# Appendix: Limits and scaling of the steady transmission of a reversible contrast-enhancement layer

## 1. Model and conventions

A spiropyran layer of thickness $d$ is illuminated at normal incidence with light of wavelength 532 nm. The coloured form absorbs at this wavelength and the light converts it to a bleached form. The model rests on these premises:

- The bleached form and the matrix do not absorb, so the unbleachable absorption coefficient $B$ is zero.
- The bleached form returns thermally to the coloured form with first-order time constant $\tau$, and the dark layer is fully coloured.
- Reflection, scattering, diffusion, heating and light-driven recovery are left out.
- The light field adjusts instantaneously to the state of the layer.

Let $m(z,t)$ be the coloured fraction at depth $z$ and $I(z,t)$ the intensity as energy per area and time. Absorption coefficients refer to natural logarithms. Then

$$\frac{\partial I}{\partial z}=-A\,m\,I,\qquad \frac{\partial m}{\partial t}=-C\,I\,m+\frac{1-m}{\tau}.$$

Here $A$ is the absorption coefficient of the fully coloured layer and $C$ is the bleaching constant, in area per energy. The entrance intensity is $I_0=I(0)$, the exit intensity is $I_t=I(d)$, and the transmission is $T=I_t/I_0$.

In the steady state, with $I_s=1/(C\tau)$,

$$m=\frac{1}{1+I/I_s},\qquad \left(\frac1I+\frac1{I_s}\right)\mathrm dI=-A\,\mathrm dz .$$

Integration from $0$ to $d$ gives

$$\ln\frac{I_t}{I_0}+\frac{I_t-I_0}{I_s}=-Ad .$$

Adding $\ln(I_0/I_s)+I_0/I_s$ to both sides and exponentiating gives $(I_t/I_s)\,e^{I_t/I_s}=(I_0/I_s)\,e^{I_0/I_s-Ad}$. The Lambert function $W$ is defined by $We^W=x$, and for $x>0$ it has one real value, which is positive. Hence

$$I_t=I_s\,W\!\left[\frac{I_0}{I_s}\exp\!\left(\frac{I_0}{I_s}-Ad\right)\right].$$

## 2. Dimensional analysis

The steady problem contains $I_t,I_0,A,d,C,\tau$. Their dimensions are built from energy, length and time, and $C$, $d$ and $\tau$ are dimensionally independent. Six quantities and three dimensions leave three groups:

$$i_t=C\tau I_t,\qquad i=C\tau I_0,\qquad a=Ad .$$

The steady transmission is therefore a function $T(i,a)$, given by

$$\ln T+i(T-1)=-a. \tag{1}$$

Solved for the intensity, (1) becomes explicit:

$$i=\frac{a+\ln T}{1-T},\qquad e^{-a}<T<1. \tag{2}$$

Intensity, bleaching constant and recovery time enter through their product. A change of $\tau$ by some factor has the same effect on steady transmission as a change of $I_0$ by that factor.

Differentiating (1) gives the logarithmic sensitivities

$$\frac{\partial\ln T}{\partial\ln i}=\frac{i(1-T)}{1+iT},\qquad \frac{\partial\ln T}{\partial\ln a}=-\frac{a}{1+iT}. \tag{3}$$

The first is positive and the second negative. More light, slower recovery or a larger $C$ raises $T$. More thickness or a larger $A$ lowers it.

## 3. Small and large intensity at fixed $a$

**Small $i$.** Put $q=e^{-a}$. Equation (1) reads $\ln T=-a+i(1-T)$. Inserting $T=q$ on the right gives the first correction, and inserting the corrected $T$ gives the second:

$$T=q\left[1+i(1-q)+\tfrac12 i^2(1-q)(1-3q)+O(i^3)\right]. \tag{4}$$

The leading term is the Beer–Lambert law for the coloured layer.

**Large $i$.** Now (1) is read as $i(1-T)=a+\ln T$. The leading result is $1-T=a/i$. Then $\ln T=-a/i+O(i^{-2})$, so

$$T=1-\frac ai+\frac a{i^2}+O(i^{-3}),\qquad I_t=I_0-AdI_s+\frac{AdI_s^2}{I_0}+O(I_0^{-2}). \tag{5}$$

At leading order the layer subtracts the fixed intensity $AdI_s$. This is also an upper bound on the absorbed intensity. Equation (1) gives $I_0-I_t=I_s(a+\ln T)$, which is less than $aI_s$ because $T<1$.

These limits apply to $\tau$ and $C$ as well. For $\tau\to0$ recovery holds the layer in its coloured state. For $\tau\to\infty$ the steady layer is bleached, with $1-T\simeq Ad/(C\tau I_0)$.

## 4. Thin and thick layers at fixed $i$

**Small $a$.** Differentiating (1) with respect to $a$ gives $\partial T/\partial a=-T/(1+iT)$. One more differentiation, evaluated at $a=0$ and $T=1$, gives $\partial^2T/\partial a^2=1/(1+i)^3$. Thus

$$T=1-\frac{a}{1+i}+\frac{a^2}{2(1+i)^3}+O(a^3). \tag{6}$$

At leading order the absorbance is reduced by the factor $1+i$, and it is halved at $i=1$, that is at $I_0=I_s$.

**Large $a$.** The argument $x=ie^{i-a}$ of the Lambert function becomes small. From $W=xe^{-W}$ follows $W=x-x^2+O(x^3)$, hence

$$T=e^{i-a}\left[1-ie^{i-a}+O(x^2)\right]. \tag{7}$$

The leading term is the Beer–Lambert law for a layer shortened by $i/A=I_0/(AI_s)$. This length measures the bleached entrance zone. Equation (7) requires small $x$, while (4) requires small $i$. Since $m=1/(1+I/I_s)$, the entrance is more than half bleached and the exit less than half bleached in the range $i_t<1<i$, which extends from $i=1$ up to the intensity at which $i_t=1$.

**Both large.** Let $a\to\infty$ with $r=i/a$ fixed.

- For $r<1$, the argument $x=ra\,e^{-(1-r)a}$ tends to zero and $T\simeq e^{-(1-r)a}$.
- For $r=1$, $x=a$ and $T=W(a)/a$.
- For $r>1$, equation (1) gives $i_t=i-a-\ln T$ with $T\to1-1/r$, so that

$$i_t=a(r-1)+\ln\frac{r}{r-1}+O(1/a). \tag{8}$$

The limiting curve is $T=0$ below $r=1$ and $T=1-1/r$ above it. The layer becomes a threshold element with threshold intensity $AdI_s$.

The full steady transmission at $a=$ 4, 16 and 64 is compared with the limiting curve for $a\to\infty$, each as a function of $r=i/a$ at fixed $a$. The full curves lie above the limit and approach it as $a$ grows, and their rounded onset sharpens into the kink at $r=1$.

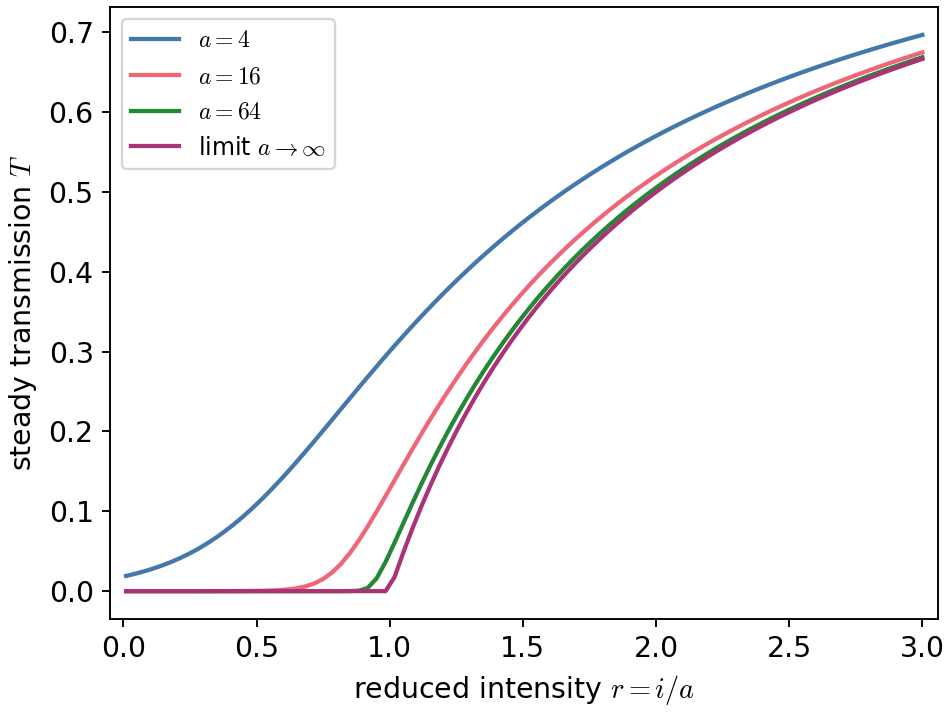

## 5. Molecular parameters

Let the coloured form have absorption cross-section $\sigma$, let $n$ be the number density of all switching molecules, and let $\phi$ be the number of molecules bleached per absorbed photon. With photon energy $E=hc/\lambda$,

$$A=\sigma n,\qquad C=\frac{\sigma\phi}{E},\qquad I_s=\frac{E}{\sigma\phi\tau},\qquad r=\frac ia=\frac{\phi\tau I_0}{E\,n\,d}.$$

The cross-section changes $a$ and $i$ together and leaves $r$ unchanged. The threshold $AdI_s=End/(\phi\tau)$ is independent of $\sigma$. Adding the two sensitivities in (3) and using (1) gives

$$\frac{\partial\ln T}{\partial\ln\sigma}=\frac{i(1-T)-a}{1+iT}=\frac{\ln T}{1+iT}<0 .$$

A larger cross-section lowers the transmission at every intensity. For small $\sigma$, putting $i=ra$ into (6) gives

$$T=1-a+\left(r+\tfrac12\right)a^2+O(a^3). \tag{9}$$

For large $\sigma$ the threshold curve of Section 4 results.

## 6. Contrast gain and crossovers

A small relative change of $I_0$ is passed on in the steady state with the gain

$$g=\frac{\mathrm d\ln I_t}{\mathrm d\ln I_0}=\frac{1+i}{1+i_t}. \tag{10}$$

This follows from differentiating $\ln i_t+i_t=\ln i+i-a$. Since $i_t<i$, the gain exceeds 1 for every finite positive intensity. By (4) and (5) it tends to 1 at both ends of the intensity scale.

The condition $\mathrm dg/\mathrm di=0$ becomes

$$\frac{i}{(1+i)^2}=\frac{i_t}{(1+i_t)^2}.$$

The function $y/(1+y)^2$ takes equal values at $y$ and $1/y$ and at no other pair of positive arguments. Because $i_t<i$, the solution is $i_t=1/i$. Equation (1) then fixes the optimum $i_*$:

$$2\ln i_*+i_*-\frac1{i_*}=a,\qquad g_{\max}=i_*,\qquad T_*=\frac1{i_*^2}. \tag{11}$$

The left side increases monotonically through all real values, so there is one stationary point. It is a maximum, since $g>1$ in between and $g\to1$ at both ends.

For small $a$, write $i_*=e^u$. Then $u+\sinh u=a/2$, so $u=a/4+O(a^3)$ and

$$g_{\max}=1+\frac a4+\frac{a^2}{32}+O(a^3).$$

For large $a$, iteration of $i_*=a-2\ln i_*+1/i_*$ gives

$$g_{\max}=a-2\ln a+\frac{4\ln a+1}{a}+O\!\left(\frac{\ln^2a}{a^2}\right).$$

Four further crossover intensities follow from the formulas above.

1. **Entrance crossover, $i=1$.** Half of the molecules at the entrance are bleached.
2. **Exit crossover, $i_t=1$.** Half of the molecules at the exit are bleached. Equation (1) gives $i_c+\ln i_c=a+1$, or $i_c=W(e^{a+1})$. For large $a$, $i_c=a+1-\ln a+(\ln a-1)/a+O(\ln^2a/a^2)$.
3. **Threshold, $i=a$.** The incident intensity equals the upper bound on absorption.
4. **Half transmission, $T=1/2$.** Equation (2) gives $i_h=2(a-\ln2)$, for $a>\ln2$.

At the gain maximum $i_t=1/i_*<1$. The maximum therefore lies below the exit crossover for every $a>0$.

## 7. Approach to the steady state and failure of reciprocity

Let $N=\int_0^dA\,m\,\mathrm dz=-\ln T$ be the instantaneous optical depth. Integrating the rate equation over depth and using $\int_0^dAmI\,\mathrm dz=I_0-I_t$ gives a closed equation in $s=t/\tau$ for constant $I_0$:

$$\frac{\mathrm dN}{\mathrm ds}=-i\left(1-e^{-N}\right)+a-N,\qquad N(0)=a. \tag{12}$$

Its fixed point $N_s$ satisfies (1). The right side falls with $N$ at the slope $-(1+ie^{-N})$, which has magnitude greater than 1. Therefore

$$0\le N-N_s\le(a-N_s)\,e^{-t/\tau}.$$

Near the fixed point the relaxation rate is $1/\tau+CI_0T$. For $\tau\to\infty$ it tends to $CI_0$, so the approach to the bleached state then has a finite time scale.

Reciprocity would mean that $T$ depends on intensity and time through the dose $I_0t$ alone. With the scaled dose $D=CI_0t=is$, equation (12) becomes

$$\frac{\mathrm dN}{\mathrm dD}=-(1-e^{-N})+\frac{a-N}{i}.$$

The last term depends on intensity at fixed dose, so reciprocity fails. For $i\to\infty$ at fixed $D$ the term vanishes, and integration gives the reciprocal law

$$T=\frac{1}{1+(e^a-1)e^{-D}}. \tag{13}$$

For $i\to0$ at the same $D$, equation (12) implies $0\le a-N\le i$, so $T\to e^{-a}$ whatever the dose.

The dose that brings the layer from the dark state to an optical depth $N_1>N_s$ is

$$D(N_1)=\int_{N_1}^{a}\frac{\mathrm dN}{1-e^{-N}-(a-N)/i}
=\ln\frac{e^a-1}{e^{N_1}-1}+\frac1i\int_{N_1}^{a}\frac{a-N}{(1-e^{-N})^2}\,\mathrm dN+O(i^{-2}). \tag{14}$$

The first integrand decreases with $i$. Weaker light therefore needs a larger dose, and for $N_1\le N_s$ no finite dose suffices.

## 8. Numbers for the spiropyran layer

The thickness is 1000 nm. The molecular parameters are assumed: $\sigma=$ 10⁻¹⁶ cm², $n=$ 4 × 10²⁰ cm⁻³, $\phi=$ 0.1 and $\tau=$ 10 s. All results below belong to this model layer. They give

- $A=$ 40000 cm⁻¹ and $a=$ 4,
- $C=$ 26.8 cm²/J,
- $I_s=$ 37.3 W/m².

The dark layer transmits $e^{-a}=$ 0.0183. The crossovers, in order of rising intensity, are:

| Crossover | $i$ | $I_0$ (W/m²) | $T$ |
|---|---|---|---|
| Entrance, $i=1$ | 1 | 37.3 | 0.0475 |
| Maximum gain | 2.53 | 94.6 | 0.156 |
| Exit, $i_t=1$ | 3.69 | 138 | 0.271 |
| Threshold, $i=a$ | 4 | 149 | 0.301 |
| Half transmission | 6.61 | 247 | 1/2 |

The maximum gain equals the second entry in the $i$ column, 2.53. Across the intensity scale the steady state is:

| $I_0$ (W/m²) | $i$ | $T$ | $g$ |
|---|---|---|---|
| 10 | 0.268 | 0.0238 | 1.26 |
| 40 | 1.07 | 0.0506 | 1.96 |
| 100 | 2.68 | 0.169 | 2.53 |
| 300 | 8.03 | 0.572 | 1.62 |
| 900 | 24.1 | 0.841 | 1.18 |

In the first row, (4) through first order gives 0.0231. In the last row, (5) through second order gives 0.841. Both can be compared directly with the tabulated $T$.

At 100 W/m² the sensitivities of $\ln T$ are 1.53 to $\ln\tau$, −2.75 to $\ln d$ and −1.22 to $\ln\sigma$. From the dark state, a waiting time of 54.0 s at this intensity ensures $N-N_s\le$ 0.01. The transmission then lies between $e^{-\delta}$ times its steady value and that value, with $\delta=$ 0.01.

Reciprocity failure appears in the dose that raises the transmission to one half, from (14) with $N_1=\ln2$:

| $I_0$ (W/m²) | Dose (J/m²) | Time (s) |
|---|---|---|
| 300 | 2500 | 8.35 |
| 900 | 1670 | 1.85 |
| $I_0\to\infty$ | 1490 | tends to 0 |

At 100 W/m², below the half-transmission intensity, the layer does not reach $T=1/2$ at any dose.